## How much does star alignment gain over a chain with four masks?

I pattern one metal level with four litho-etch masks. In a chain, each mask aligns to the previous one; in a star, masks 2, 3 and 4 align to the same mark of mask 1. My model assumes standard deviations $\sigma_m$ = 1.2 nm for the apparent shift of a distorted mark and $\sigma_e$ = 0.9 nm for each exposure's own error. Counting links, I find that the star lowers the mean pairwise overlay variance by 10%. Is that right?

## Answer

No: counting links gives the wrong result for your star.

Let $x_i$ be one component of the placement error of mask $i$ at a fixed site, with variances taken over wafers. Each mask $c$ after the first aligns to one earlier mask $p$, with link error

$$d_c=x_c-x_p=m_p+e_c. \tag{1}$$

The mark shift $m_p$ is the same for every mask reading that mark. All $m_p$ and $e_c$ are taken as mutually independent with zero mean, so each link has variance $s^2=\sigma_m^2+\sigma_e^2$.

### The wrong attempt

The overlay of two masks is the signed sum of the $k$ link errors between them. Add their variances:

$$\operatorname{Var}(x_i-x_j)=ks^2. \tag{2}$$

With $N$ masks, a chain has $N-k$ pairs at distance $k$. A star has $N-1$ pairs at distance 1 and $(N-1)(N-2)/2$ at distance 2. Averaging over all $N(N-1)/2$ pairs gives

$$V_{\rm chain}=\frac{N+1}{3}s^2,\qquad V_{\rm star}^{\rm wrong}=\frac{2(N-1)}{N}s^2.$$

For $N=4$ these are $5s^2/3$ and $3s^2/2$, which reproduces your gain.

### The symptom

Set $\sigma_e=0$. In the star, (1) gives $x_2=x_3=x_4=x_1+m_1$: the three masks have zero mutual overlay error on every wafer. Yet (2) assigns each of these pairs the variance $2\sigma_m^2$.

### The faulty line

Equation (2) drops the covariances between links. Two star links both contain $m_1$, so $\operatorname{Cov}(d_i,d_j)=\sigma_m^2$.

### The mended derivation

For two different outer masks of the star, $x_i-x_j=d_i-d_j$, hence

$$\operatorname{Var}(x_i-x_j)=2s^2-2\sigma_m^2=2\sigma_e^2.$$

The shared shift cancels. Pairs containing mask 1 keep the variance $s^2$, so

$$V_{\rm star}=\frac{(N-1)s^2+(N-1)(N-2)\sigma_e^2}{N(N-1)/2}=\boxed{\frac{2}{N}\left[\sigma_m^2+(N-1)\sigma_e^2\right]}.$$

Each chain link reads a different mark, so those links are independent and $V_{\rm chain}$ stands.

The star has the lowest mean of any tree. Every tree has $N-1$ directly linked pairs of variance $s^2$. Each remaining pair contains at least two independent exposure errors, so its variance is at least $2\sigma_e^2$, and the star attains this bound for all of them.

### The size of the error

The slip overstates the star's mean variance by

$$V_{\rm star}^{\rm wrong}-V_{\rm star}=\frac{2(N-2)}{N}\sigma_m^2,$$

which is $\sigma_m^2$ for four masks. With your assumed parameters:

| Quantity | Wrong | Mended |
|---|---|---|
| Standard deviation, outer star pair (nm) | 2.12 | 1.27 |
| Mean variance, star (nm²) | 3.375 | 1.935 |
| Mean variance, chain (nm²) | 3.750 | 3.750 |

In this model the wrong mean variance of the star is 74% too high. Switching from chain to star lowers the mean variance by **48%**, rather than 10%.

The star's gain over the chain grows with the mark shift, whereas counting links gives 10% at every $\sigma_m$. The plot shows this gain, $1-V_{\rm star}/V_{\rm chain}$, from both derivations for four masks, with $\sigma_e$ held at 0.9 nm. The two agree only at $\sigma_m=0$, where the links share no error; for $\sigma_m\gg\sigma_e$ the mended gain approaches 70%.

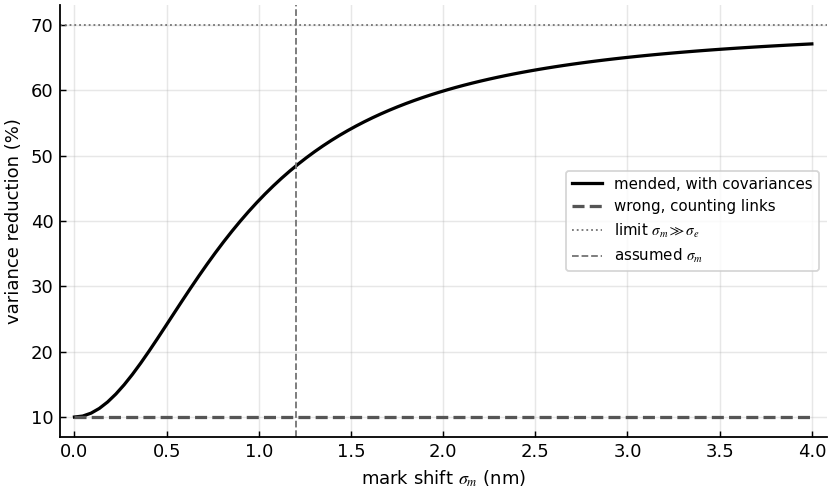

